**Problem.** A tight-binding metal with one band on a square lattice holds 0.4 electrons per cell. Its occupations are smeared by a width $\sigma$, and the free energy $F = E_{\text{tot}} - \sigma S$ is summed on a dense k-point mesh ($E_{\text{tot}}$: band energy, $S$: smearing entropy). With $x = (E-\mu)/\sigma$ and $\mu$ the Fermi level, the occupation is $f = 1/(1+e^{x})$ for Fermi-Dirac and $f = \tfrac12\,\mathrm{erfc}(x)$ for Gaussian smearing. The reference in panel (b) is practically the zero-width energy.

Find the density of states at the Fermi level, then the Gaussian width that does the same harm as a Fermi-Dirac width of 102 meV.

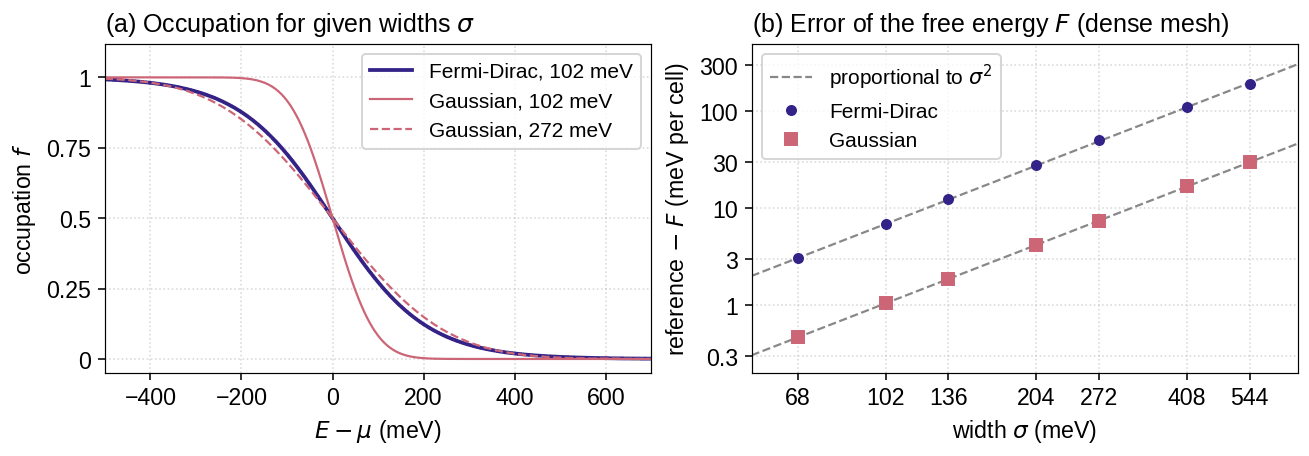

**The law.** Smearing replaces a sharp step by a soft one. If the density of states $D$ (both spins, per cell) varies little across the step, the leading error is

$$\text{reference} - F = \tfrac12 D\,v,$$

where $v$ is the variance of $-df/dE$, the bell-shaped slope of the step. For Gaussian smearing $v = \sigma^2/2$; for Fermi-Dirac $v = \pi^2\sigma^2/3$.

**Step 1: get $D$ from one square.** The rightmost square in panel (b), at 544 meV, lies at about 30 meV. Hence

$$D = \frac{4 \times 0.030\ \text{eV}}{(0.544\ \text{eV})^2} \approx 0.41\ \text{eV}^{-1}.$$

**Step 2: test it on the other scheme.** For Fermi-Dirac at 204 meV the same $D$ predicts

$$\frac{\pi^2}{6} \times 0.41\ \text{eV}^{-1} \times (0.204\ \text{eV})^2 \approx 0.028\ \text{eV}.$$

Check the blue point above 204 against the gridline at 30 meV. One density of states serves both rows.

**Step 3: match the harm.** Equal errors require equal variances, so

$$\sigma_{\text{G}} = \sqrt{2\pi^2/3}\;\sigma_{\text{FD}} \approx 2.57 \times 102\ \text{meV} \approx 262\ \text{meV}.$$

On the graph, start at the blue point above 102 and move horizontally to the lower dashed line. You arrive just short of a square. Its width is that of the dashed curve in panel (a), which nearly follows the blue one. The thin solid curve shares the blue curve's $\sigma$, yet makes a much sharper step. A quoted width therefore means little until the scheme is named.

**Your turn.** Another metal has three times this $D$, again smooth near the Fermi level and sampled densely. Its error in $F$ should equal that of the leftmost blue point. Which Fermi-Dirac width is allowed, and which Gaussian width?

*Answer.* The product $D\sigma^2$ must stay fixed within a scheme, so $\sigma_{\text{FD}} = 68/\sqrt3 \approx 39$ meV. The factor from step 3 does not contain $D$ and carries over unchanged: $\sigma_{\text{G}} \approx 101$ meV.

Timing: a run of the calculation behind this took 0.12 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
